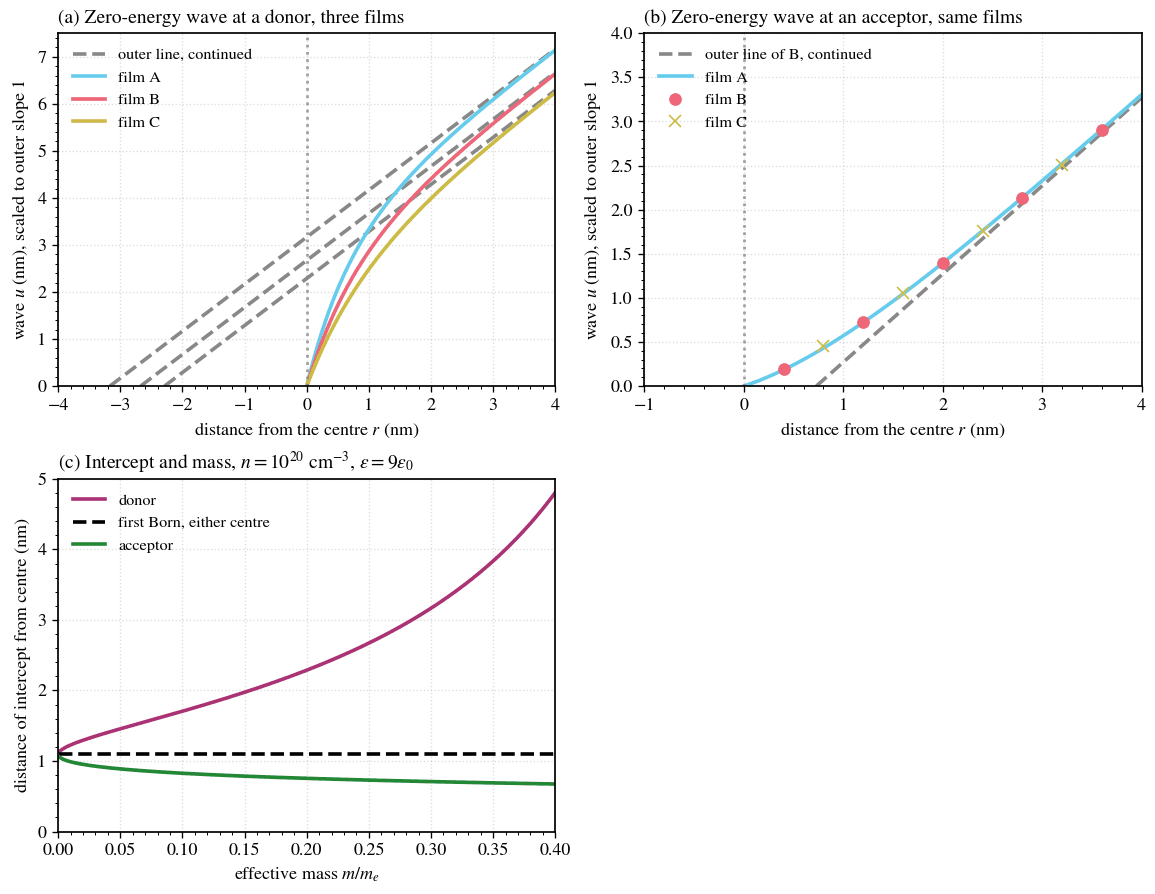

**Claim:** If slow electrons scatter almost identically from the acceptors in three films, their effective masses must be almost identical too.

**What limits it:** panel (a). In (b) the marks for films B and C lie almost on the line for A, yet at a donor the same three films separate clearly. Continue the outer straight part of each wave back to $u=0$, take the distance of that intercept from the centre, and find it on the magenta curve in (c). For film B, about 2.7 nm gives $m\approx0.25\,m_e$. Repeat this for A and C: their masses differ by a factor of about 1.5.

The flat dashed line in (c) shows why the acceptor hides this. A heavier electron responds more strongly to the potential, but its larger density of states also shortens the screening length. To first order the two effects cancel. What remains is the distortion of the wave: attraction draws amplitude into the potential, increasingly so as binding approaches, while repulsion pushes it out and weakens its own effect.

These are calculated zero-energy waves at single, isolated centres with Thomas–Fermi screening, using rough parameters for doped In₂O₃. The mass can be read off only because carrier density and permittivity are fixed.